# Surface rise of a heated via: dropping the infinite length

## Model and conventions

I take a linear elastic, isotropic half-space $z\ge 0$, with $z$ the depth and the surface $z=0$ free of traction. The via is the cylinder $r\le a$, $0\le z\le H$, bonded to the substrate along its wall and bottom. Via and substrate share one shear modulus $G$ and one Poisson ratio $\nu$. Strains are small, and nothing yields or slides.

A uniform temperature rise $\Delta T$ gives the via a stress-free strain $e\,\delta_{ij}$ relative to the substrate, with linear misfit

$$e=(\alpha_{\rm via}-\alpha_{\rm sub})\,\Delta T ,$$

where the $\alpha$ are the linear expansion coefficients. The rise $w(r)$ is the outward displacement of the surface, counted from the surface far from the via. For a long via, $H\to\infty$, the rises at the centre and at the rim are

$$w_\infty(0)=2(1+\nu)\,e\,a\equiv w_0,\qquad w_\infty(a)=\frac{4(1+\nu)\,e\,a}{\pi}=\frac{2}{\pi}\,w_0 . \tag{1}$$

The assumption I drop is $H\to\infty$. The other premises stay, so the substrate remains a half-space that continues below the via.

## Where the length enters

I get $w$ by reciprocity. The misfit state has stress $\sigma$ and total strain $\varepsilon=S\sigma+e\,\mathbf 1$, with $S$ the compliance. The auxiliary state, with stress $\sigma^P$ and strain $\varepsilon^P=S\sigma^P$, is the same body without misfit, pulled outward by a normal point force $P$ at the surface point where I want $w$. Virtual work gives

$$P\,w=\int\sigma^P\!:\varepsilon\;dV=\int\varepsilon^P\!:\sigma\;dV+e\int_{\rm via}\sigma^P_{kk}\,dV .$$

The first integral on the right vanishes, because $\sigma$ is in equilibrium with no external load. The rise is therefore fixed by the trace of the auxiliary stress inside the via.

Let $s$ be the horizontal distance from the force and $R=\sqrt{s^2+z^2}$. With $u_z$ positive into the solid, Boussinesq's solution for the outward force is

$$u_s=-\frac{P}{4\pi G}\left[\frac{sz}{R^3}-\frac{(1-2\nu)\,s}{R\,(R+z)}\right],\qquad u_z=-\frac{P}{4\pi G}\left[\frac{z^2}{R^3}+\frac{2(1-\nu)}{R}\right].$$

Its dilatation is $(1-2\nu)Pz/(2\pi GR^3)$. Multiplying by three times the bulk modulus $B$, that is by $2G(1+\nu)/(1-2\nu)$, I find

$$\sigma^P_{kk}=\frac{(1+\nu)\,P\,z}{\pi R^3}.$$

I split the via integral into one over the cross-section, a disc of radius $a$, and one over depth:

$$w=\frac{(1+\nu)\,e}{\pi}\int_{\rm disc}dA\int_0^H\frac{z\,dz}{(s^2+z^2)^{3/2}}=\frac{w_0}{2\pi a}\int_{\rm disc}\left[\frac1s-\frac{1}{\sqrt{s^2+H^2}}\right]dA . \tag{2}$$

The length enters at one place, the upper limit of the depth integral. Calling the via long means discarding the second term in the bracket.

To recover (1), I keep the first term and use polar coordinates $(s,\varphi)$ about a field point with $r\le a$. Since $dA/s=ds\,d\varphi$, the integral adds up the chords through that point, each of length $2\sqrt{a^2-r^2\sin^2\varphi}$, for $0\le\varphi<\pi$. Hence

$$w_\infty(r)=\frac{2}{\pi}\,w_0\,E\!\left(\frac{r^2}{a^2}\right),\qquad E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\varphi}\;d\varphi .$$

The values $E(0)=\pi/2$ and $E(1)=1$ give the two results in (1).

## The first correction

The discarded term is

$$\Delta w(r)=w-w_\infty=-\frac{w_0}{2\pi a}\int_{\rm disc}\frac{dA}{\sqrt{s^2+H^2}} .$$

It removes the rise that the missing column below $z=H$ would have produced. The integrand is positive, so for $e>0$ the long-via formula overestimates the rise at every point.

For $r+a<H$ I can expand the integrand as $1/H-s^2/(2H^3)+\dots$ over the whole disc. The mean of $s^2$ over the disc, seen from radius $r$, is $r^2+a^2/2$. With $\lambda=a/H$, and at fixed $r/a$,

$$\frac{\Delta w(r)}{w_0}=-\frac{\lambda}{2}+\frac{\lambda^3}{8}\left(1+\frac{2r^2}{a^2}\right)+O(\lambda^5). \tag{3}$$

The first correction is thus

$$\boxed{\;\Delta w^{(1)}=-\frac{a}{2H}\,w_0=-\frac{(1+\nu)\,e\,a^2}{H}\;}$$

and the corrected rises are, to first order,

$$w(0)\simeq 2(1+\nu)\,e\,a\left(1-\frac{a}{2H}\right),\qquad w(a)\simeq\frac{4(1+\nu)\,e\,a}{\pi}\left(1-\frac{\pi a}{4H}\right).$$

I can bound what this leaves out. For $t\ge0$ one has $1-t/2\le(1+t)^{-1/2}\le1$. Putting $t=s^2/H^2$ and integrating over the disc gives, for any $H$,

$$0\le\frac{\Delta w-\Delta w^{(1)}}{w_0}\le\frac{\lambda^3}{8}\left(1+\frac{2r^2}{a^2}\right). \tag{4}$$

The first correction does not depend on $r$: it lowers the via and the nearby substrate by the same amount. It therefore cancels from height differences in that region. For the height of the dome, centre minus rim, (3) gives

$$w(0)-w(a)=w_0\left[1-\frac{2}{\pi}-\frac{\lambda^3}{4}+O(\lambda^5)\right]. \tag{5}$$

The rise above the distant surface feels the via bottom at order $a/H$, whereas the dome feels it at order $(a/H)^3$.

## Closed forms at the centre and rim

To check the expansion I integrate (2) without expanding. Let $\ell(\varphi)$ be the distance from the field point to the edge of the disc in direction $\varphi$. The radial integral gives

$$w=\frac{w_0}{2\pi a}\int\left[\ell+H-\sqrt{\ell^2+H^2}\right]d\varphi .$$

At the centre $\ell=a$ over the full circle. At the rim $\ell=2a\cos\varphi$ for $|\varphi|\le\pi/2$. Then

$$w(0)=\frac{w_0}{a}\left[a+H-\sqrt{a^2+H^2}\right], \tag{6}$$

$$w(a)=\frac{w_0}{2\pi a}\left[4a+\pi H-2\sqrt{H^2+4a^2}\;E\!\left(\frac{4a^2}{H^2+4a^2}\right)\right]. \tag{7}$$

Solving (6) for the length, the centre rise falls short of $w_0$ by less than a fraction $\delta$, with $0<\delta<1$, when

$$\frac Ha>\frac{1-\delta^2}{2\delta}. \tag{8}$$

## Away from the via

For $r\gg a$ I replace $s$ by $r$ in (2) and obtain

$$w\simeq\frac{w_0\,a}{2}\left[\frac1r-\frac1{\sqrt{r^2+H^2}}\right]. \tag{9}$$

The long via has a $1/r$ tail. The finite via keeps the fraction $1-r/\sqrt{r^2+H^2}$ of it, and for $r\gg H$ its rise decays as $w_0aH^2/(4r^3)$. A small relative error in the long-via profile thus requires $r\ll H$ as well as $a\ll H$.

## Size for a Cu via in Si

I use the following compiled values. The stiffnesses are those listed by Blaschke for Cu and by Oses (2018) for Si, and the expansion coefficients are from Kaye and Laby.

| | $C_{11}$ (GPa) | $C_{12}$ (GPa) | $C_{44}$ (GPa) | $\alpha$ (ppm/K) |
|---|---|---|---|---|
| Cu | 168.3 | 121.2 | 75.7 | 16.5 |
| Si | 165.64 | 63.94 | 79.51 | 2.6 |

I treat all of them as independent of temperature. I make each cubic crystal isotropic with the Voigt averages $B=(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$, and I assign the arithmetic mean of the two materials to the whole body. This gives $B$ = 117 GPa and $G$ = 61.4 GPa, so that $\nu=(3B-2G)/(6B+2G)$ = 0.277.

For an anneal at 400 °C and an assumed stress-free temperature of 20 °C, the misfit is $e$ = 0.528 %. I assume a radius of 5 µm and a length of 50 µm, so $\lambda$ = 0.10. The rises below belong to this elastic, matched model with its assumed parameters.

| | Long via (nm) | With first correction (nm) | From (6) and (7) (nm) |
|---|---|---|---|
| Centre | 67.46 | 64.09 | 64.09 |
| Rim | 42.95 | 39.57 | 39.60 |
| Centre minus rim | 24.51 | 24.51 | 24.50 |

The first correction lowers both points by 3.37 nm. That is 5 % of the long-via rise at the centre and 7.85 % at the rim. These percentages depend on $a/H$ alone, because $\nu$ and $e$ enter (2) through the common factor $w_0$.

The remainder after the first correction is 0.00839 nm at the centre and 0.0249 nm at the rim, within the bounds of 0.00843 nm and 0.0253 nm from (4). The dome loses 0.0165 nm, or 0.0673 % of its height, against 0.0169 nm from the cubic term in (5).

At a distance $r=H$ from the axis, (9) gives a rise of 0.988 nm where the long via gives 3.37 nm. By (8), bringing the centre rise within 1 % of the long-via value takes a length of 50 radii, which is 250 µm for this via.

The rise $w$ at the centre and at the rim is plotted against $H/a$ for $a$ = 5 µm, $e$ = 0.528 % and $\nu$ = 0.277, both from the closed forms (6) and (7) and with the first correction alone. The first correction overshoots for a short via, more so at the rim, but joins the closed forms once the length is a few radii. Beyond that, both rises approach their long-via values slowly, with the same deficit $w_0a/(2H)$, while the gap between them, the height of the dome, hardly changes.

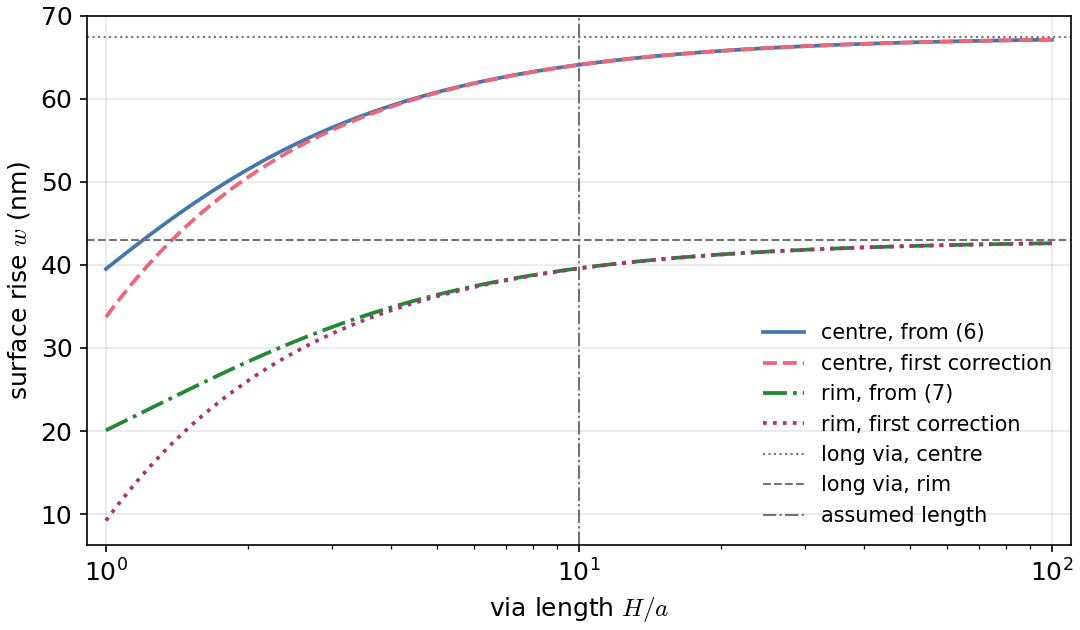

